**Lecturer:** Here is the problem. A model semiconductor melt at 1500 K holds spherical nitride particles of radius $R$ = 10, 30 and 100 nm. Assumed parameters are the crystal–melt interfacial energy $\gamma$ = 0.3 J/m², the free energy released per crystal volume $\Delta g$ = 2 × 10⁸ J/m³, and $m=\cos\theta$ = 0.75, with the contact angle $\theta$ measured through the crystal. Find the nucleation barrier on each particle.

**Student:** Every particle is larger than the critical nucleus. Why not use the flat-wall factor?

**Lecturer:** Let's derive the factor and see. Premises: sharp interfaces, isotropic $\gamma$, constant $\Delta g$, a rigid particle, no strain or line energy, and $-1<m<1$. The nucleus is part of a sphere of radius $r$, its centre a distance $d$ from the particle's:

$$d^2=R^2+r^2-2Rrm.$$

From the outward axis, the contact circle is seen at angle $\psi$ from the nucleus centre and $\phi$ from the particle centre:

$$\cos\psi=-\frac{r-Rm}{d},\qquad \cos\phi=\frac{R-rm}{d}.$$

The free area, contact area and volume are

$$A_f=2\pi r^2(1-\cos\psi),\qquad A_c=2\pi R^2(1-\cos\phi),$$

$$V=\tfrac{\pi r^3}{3}(2-3\cos\psi+\cos^3\psi)-\tfrac{\pi R^3}{3}(2-3\cos\phi+\cos^3\phi).$$

Young's law makes the contact cost $-\gamma m$ per area, so

$$W=\gamma(A_f-mA_c)-\Delta g\,V.$$

**Student:** Surely the particle's curvature shifts the critical radius.

**Lecturer:** Differentiate at fixed $R$ and $m$:

$$\frac{d(A_f-mA_c)}{dr}=\frac{2}{r}\frac{dV}{dr}\;\Rightarrow\;\frac{dW}{dr}=\left(\frac{2\gamma}{r}-\Delta g\right)\frac{dV}{dr}.$$

The centre moves at a rate $|dd/dr|=|r-Rm|/d<1$, so the whole free surface advances and $dV/dr>0$. Hence $W$ peaks at $r^*=2\gamma/\Delta g$, whatever $R$ is.

Now insert $\Delta g=2\gamma/r^*$ and divide by $W^*_{\rm hom}=4\pi\gamma r^{*2}/3$. The $\psi$ terms combine to $\tfrac12(1-\cos^3\psi)$. With $x=R/r^*$, $g=\sqrt{1+x^2-2mx}$ and $c=\cos\phi=(x-m)/g$,

$$f=\frac{W^*}{W^*_{\rm hom}}=\frac12\left\{1+\left(\frac{1-mx}{g}\right)^3+x^3(2-3c+c^3)+3mx^2(c-1)\right\}.$$

**Student:** Does that return my flat factor?

**Lecturer:** As $x\to\infty$, $(1-mx)/g\to-m$ and $x^2(1-c)\to(1-m^2)/2$. The $x^3$ term vanishes, leaving

$$f_\infty=\frac{2-3m+m^3}{4}.$$

As $x\to0$, $f\to1$: the particle has no effect.

**Student:** Then the numbers, please.

**Lecturer:** First,

$r^*=2\gamma/\Delta g$ = 2 × (0.3 J/m²) / (2 × 10⁸ J/m³) = 3.00 nm.

$W^*_{\rm hom}=4\pi\gamma r^{*2}/3$ = 1.13 × 10⁻¹⁷ J. Dividing by $k_BT$ = 2.07 × 10⁻²⁰ J gives 546.

| $R$ (nm) | $x$ | $f$ | $W^*$ (J) | $W^*/k_BT$ |
|---|---|---|---|---|
| 10 | 3.33 | 0.0741 | 8.38 × 10⁻¹⁹ | 40.5 |
| 30 | 10.0 | 0.0510 | 5.77 × 10⁻¹⁹ | 27.9 |
| 100 | 33.3 | 0.0452 | 5.11 × 10⁻¹⁹ | 24.7 |
| flat | $\infty$ | 0.0430 | 4.86 × 10⁻¹⁹ | 23.5 |

**Student:** So being larger than the nucleus isn't enough.

**Lecturer:** Right. In this model the barrier on the smallest particle is 1.72 times the flat value, and on the largest 1.05 times.

The barrier factor is still well above the flat-wall value at $R=r^*$, and it approaches that value only gradually as the particle grows. The curve shows $f$ against $R$ on logarithmic axes, with $m$ = 0.75, $\gamma$ = 0.3 J/m² and $\Delta g$ = 2 × 10⁸ J/m³ held fixed; the points are our three particles.

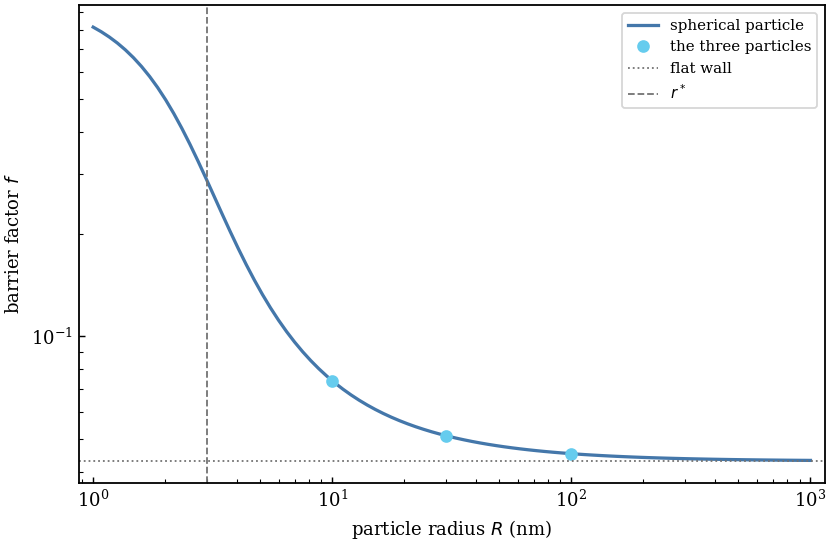

